## How many thickness-defined thresholds fit between two nanosheets

### Model and conventions

Two neighbouring nanosheets face each other across a vertical gap of width $s$, measured from semiconductor surface to semiconductor surface. Each face carries a dielectric of total thickness $t_d$, interface layer included, and then a threshold-setting metal of mean thickness $t$. Both faces receive the same films. The two metal films fit into the gap if

$$
t_d+t\le \frac{s}{2}, \qquad\text{that is}\qquad t\le g,\qquad g\equiv\frac{s}{2}-t_d .
$$

Equality means that the films meet at the midplane and is counted as a fit. The process accepts films with $t\ge t_m$. Over the interval $t_m\le t\le g$ the threshold voltage is assumed to depend on $t$ alone, and linearly:

$$
V(t)=V_*+\beta\,(t-t_m),\qquad \beta>0 ,
$$

where $V_*$ is the threshold of the thinnest accepted film. A circuit specification demands that neighbouring thresholds differ by at least $U$. In this model that is a demand on thickness, since two films must differ by at least

$$
d=\frac{U}{\beta}.
$$

Suppose that $M$ films, ordered by thickness, meet this demand. The thickest exceeds the thinnest by at least $(M-1)d$, and this difference cannot exceed $g-t_m$. Hence $M-1\le (g-t_m)/d$. The films $t_k=t_m+kd$ with $k=0,1,2,\dots$ reach the largest integer allowed by this bound, so the number of thresholds is

$$
N=1+\lfloor x\rfloor,\qquad x=\frac{s/2-t_d-t_m}{d}\qquad (g\ge t_m),
$$

and $N=0$ if $g<t_m$.

### The problem

Nanosheets have a spacing $s=$ 8 nm and a dielectric of $t_d=$ 2.5 nm per face. The standard errors of these two lengths are 0.06 nm and 0.04 nm. Four metal recipes $j=0,1,2,3$ are run. Recipe 0 deposits the thinnest film that the process accepts, and each further recipe adds the same thickness $h$. The values of $h$, $t_m$ and $\beta$ are unknown.

For each recipe, cross-sections give the mean opening $w_j$ left between the two metal films, and transistors give the mean threshold $V_j$. The values below, with all standard errors, were made for this exercise and rounded as data are.

| Recipe $j$ | Opening $w_j$ (nm) | Threshold $V_j$ (mV) |
|---|---|---|
| 0 | 1.92 | 251 |
| 1 | 1.44 | 304 |
| 2 | 1.03 | 363 |
| 3 | 0.57 | 419 |

Every opening has the standard error $\sigma_w=$ 0.03 nm and every threshold the standard error $\sigma_V=$ 2 mV, rounding included. All errors are independent and have zero mean.

Infer $t_m$, $h$ and $\beta$. Then find $N$ for a required separation $U=$ 70 mV, and decide whether the data fix that integer. Repeat the decision for $U=$ 80 mV.

### From the data to the parameters

Recipe $j$ deposits $t=t_m+jh$ on each face. The opening is what the two dielectrics and the two metal films leave free:

$$
w_j=s-2t_d-2(t_m+jh)=a-Bj,\qquad a=2(g-t_m),\quad B=2h .
$$

The thresholds follow a second line,

$$
V_j=V_*+vj,\qquad v=\beta h .
$$

The errors within each data set are equal and independent, so each line is fitted by unweighted least squares. Minimising $\sum_j(w_j-a+Bj)^2$ with respect to $a$ and $B$ gives the normal equations

$$
\sum_j w_j=4a-6B,\qquad \sum_j j\,w_j=6a-14B .
$$

Elimination of $a$ yields the slope, and the first equation then yields the intercept:

$$
B=\frac{3w_0+w_1-w_2-3w_3}{10},\qquad
a=\bar w+\frac32B=\frac{7w_0+4w_1+w_2-2w_3}{10},
$$

where $\bar w$ is the mean opening. The same procedure for the rising line of thresholds gives

$$
v=\frac{3V_3+V_2-V_1-3V_0}{10},\qquad
V_*=\frac{7V_0+4V_1+V_2-2V_3}{10}.
$$

The numbers are $a=$ 1.91 nm, $B=$ 0.446 nm, $v=$ 56.3 mV and $V_*=$ 250 mV.

The sum of squared residuals, divided by the variance of one datum, has the expectation 2 for each line, because four data are fitted with two parameters. The openings give 0.91 and the thresholds 1.6. Both lie below the expectation, so the scatter about the lines gives no reason to enlarge the stated errors.

The model parameters follow from

$$
t_m=\frac{s}{2}-t_d-\frac a2,\qquad h=\frac B2,\qquad \beta=\frac{2v}{B}.
$$

With $g=$ 1.50 nm, this means:

- minimum metal thickness $t_m=$ 0.545 nm;
- thickness added per recipe $h=$ 0.223 nm;
- threshold sensitivity $\beta=$ 252 mV/nm.

These thicknesses are averages over a face, so they need not be whole numbers of atomic layers.

### The count

For $U=$ 70 mV the required thickness increment is $d=U/\beta=$ 0.277 nm. Insertion of the fitted quantities into $x$ gives

$$
x=\frac{g-t_m}{d}=\frac{a}{2}\,\frac{\beta}{U}=\frac{a\,v}{B\,U}.
$$

The result is $x=$ 3.44, and therefore $N=4$. The four levels are:

| Level $k$ | Metal $t_k$ (nm) | Opening left (nm) | Threshold (mV) |
|---|---|---|---|
| 0 | 0.55 | 1.91 | 250 |
| 1 | 0.82 | 1.35 | 320 |
| 2 | 1.10 | 0.80 | 390 |
| 3 | 1.38 | 0.25 | 460 |

A fifth level would need 1.65 nm of metal per face, which exceeds $g$. Level 3 is thicker than the thickest recipe measured, because $d>h$. Its threshold therefore rests on the assumed continuation of the straight line up to $t=g$.

### How the errors carry through

**Errors of the fitted lines.** The slope $B$ is a weighted sum of the openings with weights $(3/2-j)/5$. These weights add up to zero, so $B$ is uncorrelated with the mean $\bar w$. The squares of the weights add up to $1/5$. Thus

$$
\operatorname{var}\bar w=\frac{\sigma_w^2}{4},\qquad
\operatorname{var}B=\frac{\sigma_w^2}{5},\qquad
\operatorname{var}a=\frac{\sigma_w^2}{4}+\frac94\,\frac{\sigma_w^2}{5}=\frac{7}{10}\sigma_w^2 ,
$$

and likewise $\operatorname{var}v=\sigma_V^2/5$.

**Errors of the parameters.** The minimum thickness inherits the errors of the spacing, the dielectric and the intercept. With $u_s$ and $u_d$ for the standard errors of $s$ and $t_d$,

$$
\sigma_{t_m}^2=\frac{u_s^2}{4}+u_d^2+\frac{7}{40}\sigma_w^2 .
$$

For $h=B/2$ the standard error is $\sigma_h=\sigma_w/(2\sqrt5)$. To first order in the errors, the quotient $\beta=v/h$ and the increment $d=Uh/v$ share one relative error:

$$
\left(\frac{\sigma_\beta}{\beta}\right)^2=\left(\frac{\sigma_d}{d}\right)^2=\frac{\sigma_V^2}{5v^2}+\frac{\sigma_w^2}{5B^2}.
$$

The standard errors are 0.052 nm for $t_m$, 0.0067 nm for $h$, 8.6 mV/nm for $\beta$ and 0.0094 nm for $d$.

**Error of the count variable.** Write $x=yv/U$ with $y=a/B$. The number $y$ is the recipe index, continued to real values, at which the fitted opening closes. Its first-order change is

$$
\delta y=\frac{\delta a-y\,\delta B}{B}=\frac{\delta\bar w+\left(\tfrac32-y\right)\delta B}{B}.
$$

The two terms are uncorrelated, so their variances add:

$$
\sigma_y^2=\frac{\sigma_w^2}{B^2}\left[\frac14+\frac{(y-\frac32)^2}{5}\right].
$$

The threshold data are independent of the openings, and $U$ is a specification without error. Therefore

$$
\left(\frac{\sigma_x}{x}\right)^2=\left(\frac{\sigma_y}{y}\right)^2+\frac{\sigma_V^2}{5v^2}.
$$

Here $y=$ 4.28 with a standard error of 0.090, and $x=$ 3.44 with a standard error of 0.091. The nearest integer boundary is $x=3$, at a distance of 4.9 standard errors. The data fix $N=4$ for this separation by that margin.

**Correlation between the parameters.** The spacing and the dielectric thickness have dropped out of $x=av/(BU)$. An error in $s/2-t_d$ shifts $g$ and the inferred $t_m$ by equal amounts, and their difference $a/2$ is measured directly by the opening. Suppose instead that $g$ were held at its nominal value and $t_m$ and $d$ were treated as independent. The standard error of $x$ would then come out as

$$
\sqrt{\left(\frac{\sigma_{t_m}}{d}\right)^2+\left(\frac{x\,\sigma_d}{d}\right)^2},
$$

which is 0.22, more than twice the value that respects the correlations.

**Systematic errors of the openings.** A common scale error multiplies $a$ and $B$ by the same factor and leaves $x$ unchanged. A common offset $c$, added to every opening, raises $a$ by $c$ and leaves $B$ unchanged. It shifts the count variable by

$$
\delta x=\frac{c\,v}{B\,U}=\frac{c}{2d}.
$$

The fourth level would be lost if the true openings were smaller than the recorded ones by more than $2d(x-3)=$ 0.245 nm. This is the opening left at level 3.

### A separation for which the data do not decide

At fixed data $x$ is inversely proportional to $U$. A number $M\ge2$ of levels fits if

$$
U\le U_M=\frac{v\,y}{M-1}.
$$

For four levels the limit is $U_4=$ 80.3 mV, with a standard error of 2.1 mV. The second specification, $U=$ 80 mV, lies within this error of the limit. The count variable becomes 3.01 with a standard error of 0.079. The formula returns $N=4$, yet the distance to the boundary is 0.15 standard errors.

To express this as a probability, take the errors as Gaussian, keep the first-order propagation, and assign the true count variable a normal distribution about the inferred $x$ with standard deviation $\sigma_x$. For $M\ge2$ the count equals $M$ if the true variable lies between $M-1$ and $M$, so

$$
P(N=M)=\frac12\left[\operatorname{erf}\frac{M-x}{\sqrt2\,\sigma_x}-\operatorname{erf}\frac{M-1-x}{\sqrt2\,\sigma_x}\right].
$$

For the second specification this gives 0.56 for $N=4$ and 0.44 for $N=3$. The data leave the integer open.

For which required separations do the data fix the number of levels? The plot shows $P(N=M)$ for three, four and five levels against $U$, with the measured openings and thresholds and their standard errors held fixed. The first specification, 70 mV, lies on the plateau where four levels are practically certain, whereas the second, 80 mV, lies close to the crossing of the curves for four and three levels.

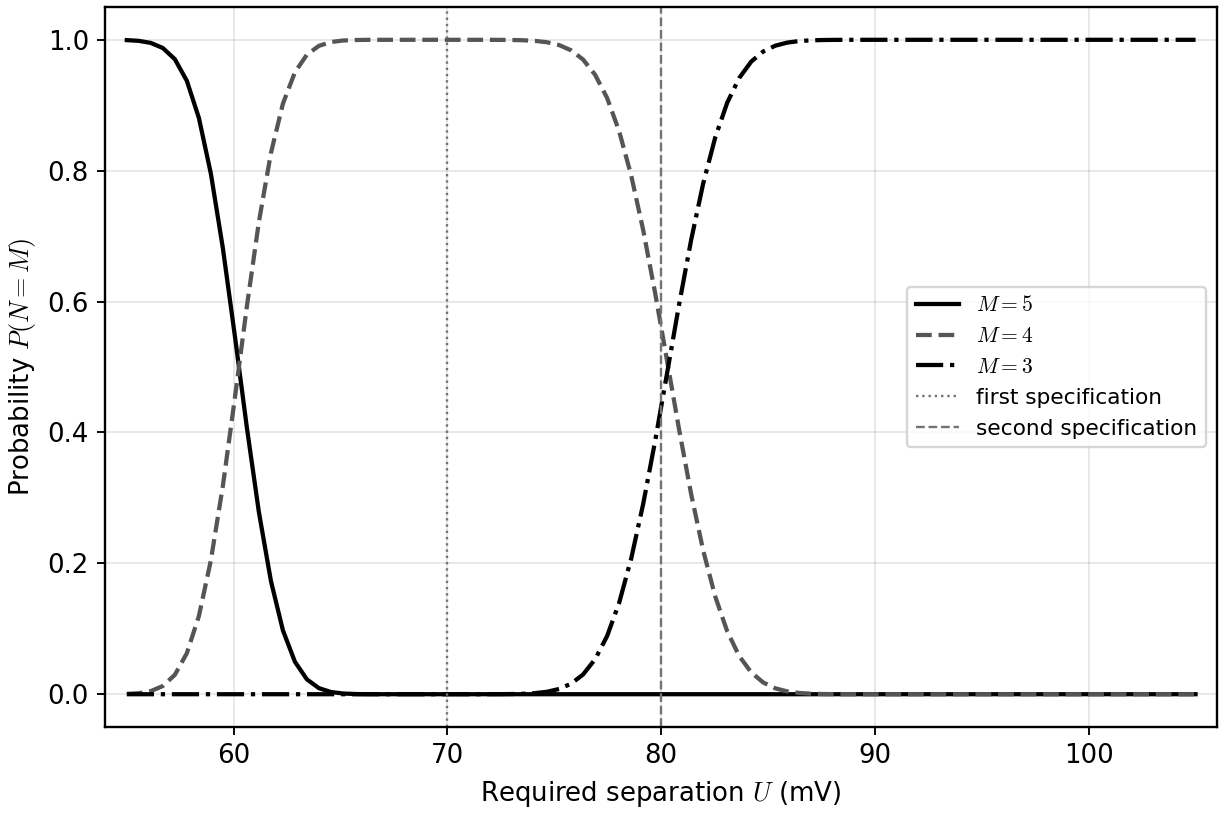

### Which further measurement helps

In the bracket of $\sigma_y^2$ the second term is the larger one. It comes from extrapolating the opening from the centre of the data, $j=3/2$, to the closing point $y$. A recipe $j=4$ would shorten this extrapolation. Its predicted opening is $a-4B=$ 0.12 nm, so the films would still fit.

With five recipes the centre moves to $j=2$, and the sum of squared distances from it rises from 5 to 10. At the same fitted parameters and errors per datum,

$$
\sigma_y^2=\frac{\sigma_w^2}{B^2}\left[\frac15+\frac{(y-2)^2}{10}\right],\qquad \operatorname{var}v=\frac{\sigma_V^2}{10}.
$$

For $U=$ 70 mV the standard error of $x$ falls from 0.091 to 0.060. Repetition of the original four recipes reduces the variance in inverse proportion to the number of runs. To reach the same standard error, it would take 2.3 times the original number of measurements, against a factor of $5/4$ for the added recipe.

### Dipoles in the same gap

Let a dipole layer shift the threshold by an amount that doesn't depend on $t$, and let it add a thickness $\ell$ to the dielectric on each face. Then $g$ falls by $\ell$, and

$$
N(\ell)=1+\left\lfloor x-\frac{\ell}{d}\right\rfloor \qquad (\ell\le g-t_m).
$$

For $U=$ 70 mV all four thickness levels survive if $\ell\le(x-3)d=$ 0.123 nm.

In the limit $\ell=0$ the fit condition is the same for every dipole shift, so the gap sets no bound on the number of shifts. Suppose that $Q$ shifts of size $0,\,NU,\,2NU,\dots,(Q-1)NU$ are available. Combined with the $N$ metal thicknesses they give the thresholds

$$
V_{k,q}=V_*+(k+qN)\,U,\qquad k=0,\dots,N-1,\quad q=0,\dots,Q-1 .
$$

The integer $k+qN$ takes each value from 0 to $QN-1$ once. The gap that holds $N$ thresholds by thickness alone therefore holds $QN$ thresholds, spaced by $U$, when dipoles with these shifts add no thickness.